\textbf{Student.} Take $^{87}$Rb atoms of mass $m=86.909$~amu in the one-dimensional optical lattice
\begin{equation}
V(x)=V_L\sin^2\frac{\pi x}{d},\qquad V_L=sE_R,\qquad E_R=\frac{\pi^2\hbar^2}{2md^2},
\end{equation}
with period $d=532$~nm and a depth of $s=15$ recoil energies. What happens to the width $W$ of the lowest band if I deepen the lattice, change the isotope, stretch the period or set the lattice in motion?

\textbf{Lecturer.} We need one formula for the band, and it rests on these premises. The atoms do not interact and the lattice is infinite. The action $S_0$ for passing from one well to the next is large compared with $\hbar$, fluctuations are kept to Gaussian order, and successive passages are independent. With $\phi=2\pi x/d$ the action in imaginary time $\tau$ is
\begin{equation}
S=\int d\tau\left[\frac{I}{2}\dot\phi^2+V_0(1-\cos\phi)\right],\qquad I=\frac{md^2}{4\pi^2},\qquad V_0=\frac{V_L}{2}.
\end{equation}
Small oscillations have the frequency $\omega=\sqrt{V_0/I}$. The equation of motion $\ddot\phi=\omega^2\sin\phi$ has a kink solution that runs from $0$ to $2\pi$, and its time reverse is the antikink. On either one the two terms of the integrand are equal, so
\begin{equation}
\phi_{\rm k}=4\arctan e^{\omega(\tau-\tau_0)},\qquad S_0=\int I\dot\phi_{\rm k}^2\,d\tau=8\sqrt{IV_0}.
\end{equation}

\textbf{Student.} That gives a weight $e^{-S_0/\hbar}$. But the factor in front depends on the same parameters, so how can I predict even a sign without it?

\textbf{Lecturer.} We calculate it. For a kink at $\tau_0=0$ the fluctuation operator is $M=-\partial_\tau^2+\omega^2(1-2\,\mathrm{sech}^2\omega\tau)$, and for an atom resting in a well it is $M_0=-\partial_\tau^2+\omega^2$. Add a constant $\lambda>0$ to both and put $\kappa=\sqrt{1+\lambda/\omega^2}$. The function $e^{\kappa\omega\tau}(\kappa-\tanh\omega\tau)$ is annihilated by $M+\lambda$. By the Gel'fand--Yaglom theorem, the ratio of determinants is the coefficient of $e^{\kappa\omega\tau}$ in the far future divided by that in the far past:
\begin{equation}
\frac{\det(M+\lambda)}{\det(M_0+\lambda)}=\frac{\kappa-1}{\kappa+1}=\frac{\lambda}{4\omega^2}+O(\lambda^2).
\end{equation}
The factor $\lambda$ belongs to the zero mode, which shifts the kink in time. Without it the ratio is $1/4\omega^2$, and the Gaussian integral gives its inverse square root, $2\omega$. Trading the zero mode for the centre $\tau_0$ gives the Jacobian $\sqrt{S_0/2\pi\hbar}$. The weight of a kink per unit imaginary time is therefore
\begin{equation}
K=2\omega\sqrt{\frac{S_0}{2\pi\hbar}}\;e^{-S_0/\hbar}.
\end{equation}

\textbf{Student.} To sum over paths, must I not let an antikink follow each kink?

\textbf{Lecturer.} No. Every well has a neighbour on each side, so any order is allowed, and the numbers $n_+$ of kinks and $n_-$ of antikinks are unconstrained. In a long imaginary time $T$, the integrals over their centres give $(KT)^{n_++n_-}/(n_+!\,n_-!)$, and the atom ends $n_+-n_-$ wells to the right. A Bloch state gains the phase $e^{i\theta}$ from one well to the next. Projecting on it gives
\begin{equation}
e^{-E(\theta)T/\hbar}=e^{-\omega T/2}\sum_{n_+,n_-}\frac{(KTe^{-i\theta})^{n_+}}{n_+!}\,\frac{(KTe^{i\theta})^{n_-}}{n_-!}.
\label{eq:gas}
\end{equation}
Each sum is an exponential, so
\begin{equation}
E(\theta)=\frac{\hbar\omega}{2}-2\hbar K\cos\theta,\qquad W=4\hbar K=8\hbar\omega\sqrt{\frac{\sigma}{2\pi}}\;e^{-\sigma},\qquad \sigma=\frac{S_0}{\hbar}.
\label{eq:band}
\end{equation}
In terms of the energies $E_C=\hbar^2/8I$ and $E_J=V_0$, which for our lattice are $E_R$ and $sE_R/2$, this reads
\begin{equation}
W=32E_C\sqrt{\frac{2}{\pi}}\left(\frac{E_J}{2E_C}\right)^{3/4}e^{-\sqrt{8E_J/E_C}}=\frac{16}{\sqrt\pi}\,E_R\,s^{3/4}e^{-2\sqrt s}.
\label{eq:lattice}
\end{equation}
Your lattice has $E_R/h=2.03$~kHz, $\omega/2\pi=15.7$~kHz and $\sigma=7.75$, which give $W=0.0298\,E_R$, or $W/h=60.3$~Hz. At $\theta=0$ the terms of \eqref{eq:gas} form a Poisson distribution with $2KT$ passages on average. Their mean spacing $\frac{1}{2}K^{-1}$ is 521 times the duration $1/\omega$ of a kink.

\textbf{Student.} Then let me raise the depth by 10 percent at fixed mass and period. The frequency rises, so the atom meets the barrier more often. Why should the band not widen?

\textbf{Lecturer.} Reason from the two quantities that enter \eqref{eq:band},
\begin{equation}
\omega=\frac{\pi\sqrt{2}}{d}\sqrt{\frac{V_L}{m}},\qquad \sigma=\frac{d\sqrt{8}}{\pi\hbar}\sqrt{mV_L}=2\sqrt s.
\label{eq:scales}
\end{equation}
For any small change,
\begin{equation}
\delta\ln W=\delta\ln\omega-\left(\sigma-\tfrac12\right)\delta\ln\sigma.
\label{eq:response}
\end{equation}
A relative change of the frequency counts once, and a relative change of the action counts $\sigma-\frac12=7.25$ times, with the opposite sign. Both grow as $\sqrt{V_L}$, so
\begin{equation}
\gamma_V\equiv\frac{\partial\ln W}{\partial\ln V_L}=\frac34-\frac{\sigma}{2}=-3.12.
\end{equation}
Your argument is contained in the $\frac34$, and the exponential outweighs it for $\sigma>\frac32$. The band narrows. Treating $\gamma_V$ as constant, we estimate that a factor $1.1$ in depth multiplies $W$ by that factor raised to the power $\gamma_V$, a fall of 26 percent.

\textbf{Student.} Next I restore the depth and load $^{85}$Rb, of mass 84.912~amu, keeping $V_L$ and $d$. The mass drops by a mere 2.3 percent. The action contains the product $mV_L$, so is this not the same as lowering the depth by that amount?

\textbf{Lecturer.} For the action it is the same, but the frequency falls in a shallower lattice and rises for a lighter atom. With $\omega\propto m^{-1/2}$ and $\sigma\propto m^{1/2}$, equation \eqref{eq:response} gives
\begin{equation}
\gamma_m\equiv\frac{\partial\ln W}{\partial\ln m}=-\frac14-\frac{\sigma}{2}=-4.12.
\end{equation}
Prefactor and exponential now act in the same direction. The lighter isotope has the wider band, by an estimated 10 percent, which is more than four times the relative change of the mass.

\textbf{Student.} Go back to $^{87}$Rb and stretch the period by 10 percent at fixed $V_L$. The barrier is no higher than before. Should the effect not be weaker than that of deepening the lattice?

\textbf{Lecturer.} It is stronger. The action grows as the square root of the barrier's height but in proportion to its length. The wells also become softer, since $\omega\propto1/d$. Hence
\begin{equation}
\gamma_d\equiv\frac{\partial\ln W}{\partial\ln d}=-\frac12-\sigma=-8.25.
\end{equation}
This equals $2\gamma_m$, because mass and period enter through $I\propto md^2$. We estimate a fall of 54 percent, more than twice the fall for the same relative increase in depth.

\textbf{Student.} I object. Equation \eqref{eq:lattice} makes $W$ proportional to $E_R$, and $E_R\propto d^{-2}$. The power should be $-2$.

\textbf{Lecturer.} You have held $s$ fixed, and that is a different change. To keep the depth at 15 recoil energies while $E_R$ falls, you must lower $V_L$ as $d^{-2}$. The two responses then combine to
\begin{equation}
\left.\frac{d\ln W}{d\ln d}\right|_s=\gamma_d-2\gamma_V=-2.
\end{equation}
The barrier is longer but lower, the action is unchanged, and the band follows the frequency. It narrows by 17 percent. A prediction for a change of period must therefore say whether $V_L$ or $s$ is kept.

\textbf{Student.} Now let the original lattice move at a constant velocity $v$. In its frame the atoms arrive with extra kinetic energy. Does that not help them through the barrier?

\textbf{Lecturer.} Measure $x$ in the moving frame, so that the kinetic term of the real-time Lagrangian is $\frac12m(dx/dt+v)^2$. The cross term $mv\,dx/dt$ is a total derivative and changes neither the kink nor its fluctuations. It multiplies each kink in \eqref{eq:gas} by $e^{i\chi}$ and each antikink by $e^{-i\chi}$, where $\chi=mvd/\hbar$. The constant $\frac12mv^2$ shifts all energies together. The Hamiltonian is $\frac{1}{2}p^2/m-vp+V$, with $p$ the laboratory momentum, and its lowest band is
\begin{equation}
E_v(\theta)=\frac{\hbar\omega}{2}-\frac{mv^2}{2}-2\hbar K\cos(\theta-\chi).
\end{equation}
The band slides along $\theta$, and its width does not change. At $v=\pi\hbar/md=4.32$~mm/s the shift is $\chi=\pi$, so the state $\theta=0$ lies at the top of the band instead of the bottom.

\textbf{Student.} Your estimates treat the powers $\gamma$ as constants, although they contain $\sigma$, which changes. What does the full formula give?

\textbf{Lecturer.} Multiply $V_L$, $m$ and $d$ by factors $a$, $b$ and $c$, and mark the new values with a prime. Equations \eqref{eq:band} and \eqref{eq:scales} give
\begin{equation}
\frac{W'}{W}=a^{3/4}\,b^{-1/4}\,c^{-1/2}\exp\left[-\sigma\left(c\sqrt{ab}-1\right)\right].
\label{eq:ratio}
\end{equation}
This is our estimate $a^{\gamma_V}b^{\gamma_m}c^{\gamma_d}$ multiplied by $\exp[-\sigma(e^y-1-y)]$, where $y=\ln(c\sqrt{ab})$. Since $e^y\ge1+y$, the estimate lies above \eqref{eq:ratio} whenever the action changes, and the two agree when it does not.

\textbf{Student.} Both still assume a large $\sigma$. Can we test them without kinks?

\textbf{Lecturer.} Expand the Bloch state of the resting lattice in the plane waves $e^{i(\theta+2\pi\ell)x/d}$, with integer $\ell$. The Hamiltonian becomes the matrix
\begin{equation}
\frac{H_{\ell\ell'}}{E_R}=\left[\left(2\ell+\frac{\theta}{\pi}\right)^2+\frac s2\right]\delta_{\ell\ell'}-\frac s4\left(\delta_{\ell,\ell'+1}+\delta_{\ell+1,\ell'}\right).
\label{eq:matrix}
\end{equation}
Its lowest eigenvalue at $\theta=\pi$ minus that at $\theta=0$ is the width $W_{\rm mat}$. We keep $|\ell|\le 10$; extending this to $|\ell|\le 15$ leaves the printed digits of the width unchanged. Each change enters through $s'=abc^2s$ and $E_R'=E_R/bc^2$. The three routes give these values of $W'/W$:

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $s'$ & Estimate & Eq.~\eqref{eq:ratio} & Matrix \\
\hline
Depth $\times\,1.1$ & 16.50 & 0.743 & 0.736 & 0.741 \\
$^{87}$Rb to $^{85}$Rb & 14.66 & 1.101 & 1.100 & 1.098 \\
Period $\times\,1.1$, fixed $V_L$ & 18.15 & 0.456 & 0.439 & 0.446 \\
Period $\times\,1.1$, fixed $s$ & 15.00 & 0.826 & 0.826 & 0.826 \\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. In the last row the three entries coincide, because at a given $\theta$ the right side of \eqref{eq:matrix} depends on $s$ alone. The law $W\propto E_R$ at fixed $s$ thus needs no semiclassical premise.

The plot below shows $W'/W$ from \eqref{eq:ratio} against the factor by which the depth, the mass or the period is multiplied, starting from $^{87}$Rb at $s=15$, with the four matrix values of the table as points. All four curves fall: most gently for the period at fixed $s$, where the action does not change, more steeply for the depth and then the mass, and most steeply for the period at fixed $V_L$. Each matrix value lies close to its curve.

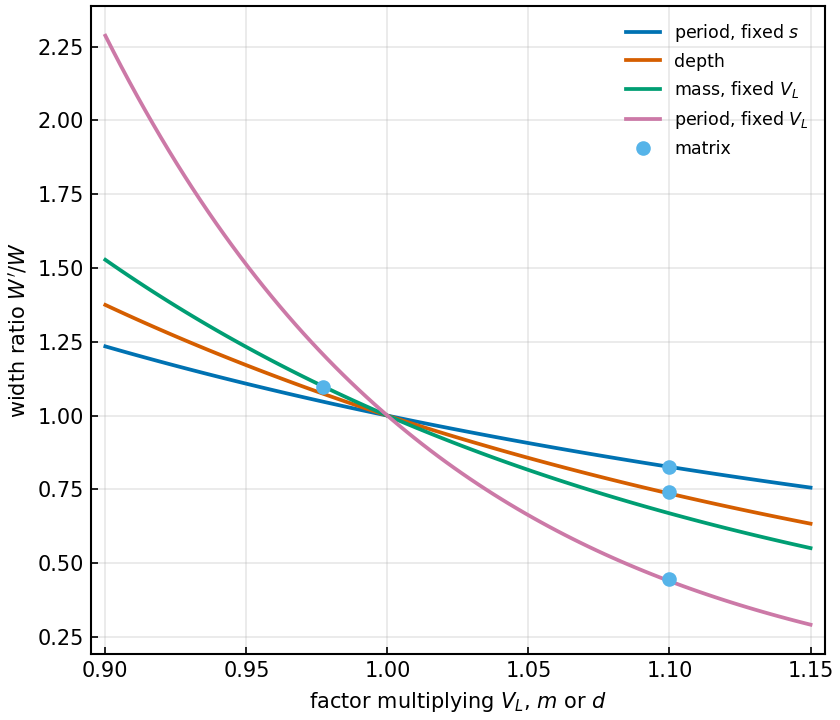

\textbf{Student.} But for the original lattice the matrix gives $W_{\rm mat}=0.0261\,E_R$, or 52.9~Hz after division by $h$. Your formula is 14 percent too high, which is more than the whole isotope effect. Why does it get that effect right?

\textbf{Lecturer.} Write $W=f(s)\,W_{\rm mat}$. The predicted ratio $W'/W$ then differs from the matrix ratio by the factor $f(s')/f(s)$, so the part of the error common to both lattices cancels. We have $f=1.141$ for the original lattice, $1.143$ for the lighter isotope, $1.133$ for the deeper lattice and $1.125$ for the longer period at fixed $V_L$. The largest relative difference between \eqref{eq:ratio} and the matrix in the table is 1.4 percent.

\textbf{Student.} Then I can undo the isotope effect by deepening the lattice until $^{85}$Rb also sees 15 recoil energies.

\textbf{Lecturer.} That choice, $a=1/b$, raises the depth by 2.4 percent and restores the action. It leaves the band wider by the same 2.4 percent, because the lighter atom has the larger recoil energy. To restore the width you must go further, until $\gamma_V\ln a+\gamma_m\ln b=0$, which predicts an increase in depth of 3.12 percent. Setting \eqref{eq:ratio} equal to one with $c=1$ gives 3.11 percent. At that depth the matrix gives $^{85}$Rb a band 1.001 times as wide as that of $^{87}$Rb in the original lattice.